Appendix: SiO₂ interlayer thickness under a La₂O₃ cap from Si 2p intensities

A.1 Stack and conventions

A silicon substrate carries, from bottom to top, SiO₂ of thickness d, lanthanum silicate of thickness s and a silicon-free La₂O₃ cap of thickness t. Hard X-rays excite the Si 2p electrons, which are collected at the angle θ from the surface normal; c = cos θ. The indices 0, 1, 2 and 3 denote Si, SiO₂, silicate and La₂O₃. Iⱼ is the background-subtracted Si 2p area from layer j, Nⱼ its number of Si atoms per volume and Lⱼ its attenuation length.

The premises are uniform layers with sharp interfaces, a substrate much thicker than L₀, a uniform X-ray intensity over the probed depth, and straight-line exponential attenuation. All Si 2p components have the same attenuation length within a given layer and the same yield K per Si atom. The bulk intensity ratio of SiO₂ to Si is then R₁ = N₁L₁/(N₀L₀).

The model stack has the following readings and parameters.

Emission angle: θ = 15°
Resolved SiO₂ component: I₁/I₀ = 0.067
Resolved silicate component: I₂/I₀ = 0.055
Assumed attenuation lengths: L₁ = 9 nm, L₂ = 8 nm
Assumed bulk ratio: R₁ = 0.55
Assumed silicon density ratio: ν = N₂/N₁ = 0.6

A.2 Incorrect attempt: the thickness obtained here is wrong

Let A be the transmission of everything above the SiO₂. The substrate and SiO₂ signals are

(1) I₀ = K N₀ L₀ c A exp[−d/(L₁c)]

(2) I₁ = K N₁ L₁ c A {1 − exp[−d/(L₁c)]}

The silicon above the substrate is oxidised, so its whole intensity is assigned to SiO₂:

(3) SiO₂ intensity = I₁ + I₂   [wrong]

Dividing by (1) and solving for the thickness gives

(4) d_w = L₁c ln[1 + (I₁ + I₂)/(R₁I₀)]   [wrong]

With the readings above, d_w = 1.74 nm.

A.3 Symptom

Inserted into (1) and (2), d_w predicts a SiO₂ component I₁/I₀ = 0.122. The resolved component is 0.067.

The contradiction persists when the SiO₂ is absent. A stack with I₁ = 0 has d = 0 by (2). If its silicate reading is still I₂/I₀ = 0.055, line (4) assigns it 0.829 nm of SiO₂.

A.4 Faulty line

The error is line (3). Oxidised silicon in the silicate is not silicon in SiO₂: it has the density N₂ instead of N₁, and it lies above the SiO₂, where its electrons do not cross the layer whose thickness is sought. Lines (1) and (2) stand.

A.5 Mended derivation

Electrons from both the substrate and the SiO₂ cross the silicate and the cap. Their common transmission is

(5) A = exp[−s/(L₂c) − t/(L₃c)]

Integrating the SiO₂ emission over the depth z below its upper surface gives

(6) I₁ = K N₁ A ∫₀ᵈ exp[−z/(L₁c)] dz = K N₁ L₁ c A {1 − exp[−d/(L₁c)]}

Division by (1) removes K, A and the prefactor c:

(7) I₁/I₀ = R₁ {exp[d/(L₁c)] − 1}

Hence

(8) d = L₁c ln[1 + (I₁/I₀)/R₁]

The silicate attenuates both signals in (8) equally, as the cap does, but its own emission must be kept out of I₁. The result is d = 0.999 nm.

The silicate emission gives its own thickness. It is attenuated by the cap and within the silicate:

(9) I₂ = K N₂ L₂ c exp[−t/(L₃c)] {1 − exp[−s/(L₂c)]}

With R₂ = N₂L₂/(N₀L₀) = νR₁L₂/L₁, division by (1) yields

(10) I₂/I₀ = R₂ exp[d/(L₁c)] {exp[s/(L₂c)] − 1}

and therefore

(11) s = L₂c ln{1 + (I₂/I₀) exp[−d/(L₁c)]/R₂}

For the model stack, s = 1.19 nm.

A.6 Size of the error

Subtracting (8) from (4) gives

(12) d_w − d = L₁c ln[1 + I₂/(R₁I₀ + I₁)]

By (7), the denominator equals R₁I₀ exp[d/(L₁c)]. Inserting (10) then gives

(13) d_w − d = L₁c ln{1 + (νL₂/L₁)(exp[s/(L₂c)] − 1)}

The error is positive for every s > 0 and depends on neither d nor t. As s tends to zero, (d_w − d)/s tends to ν: a thin silicate is counted as the SiO₂ layer that would hold the same number of Si atoms per area.

The error climbs increasingly above the thin-layer estimate νs as the silicate thickens, but the two are still close at the thickness of the model stack, marked by the vertical line. The curves show (13) and νs against s, with ν = 0.6, L₁ = 9 nm, L₂ = 8 nm and θ = 15° held fixed.

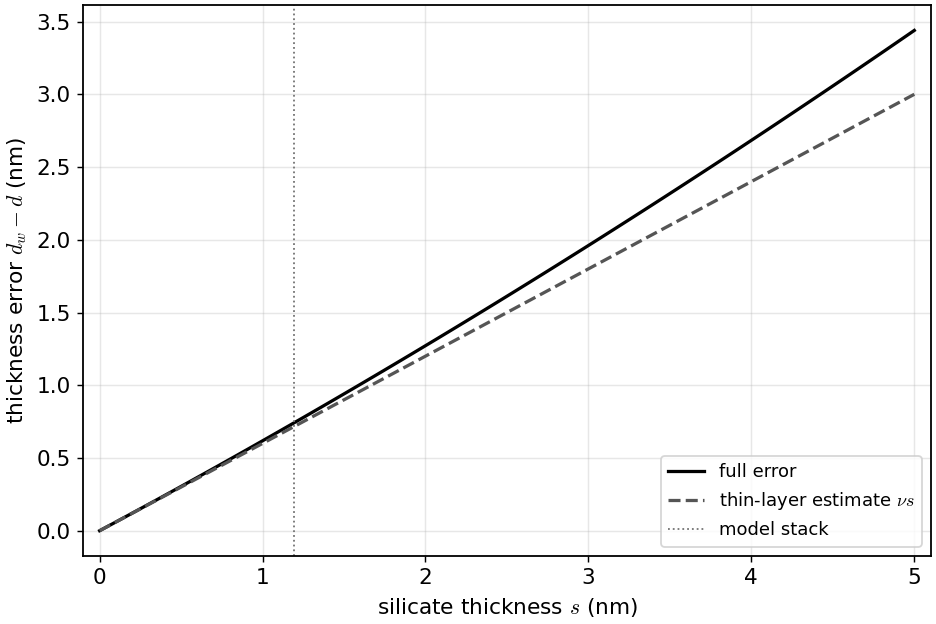

In the La₂O₃-capped model stack the error is 0.742 nm, or 74 % of the mended SiO₂ thickness. The thin-layer estimate νs is 0.717 nm. The wrong value also falls short of the combined thickness d + s = 2.19 nm, so it measures neither the SiO₂ nor the whole oxidised interlayer.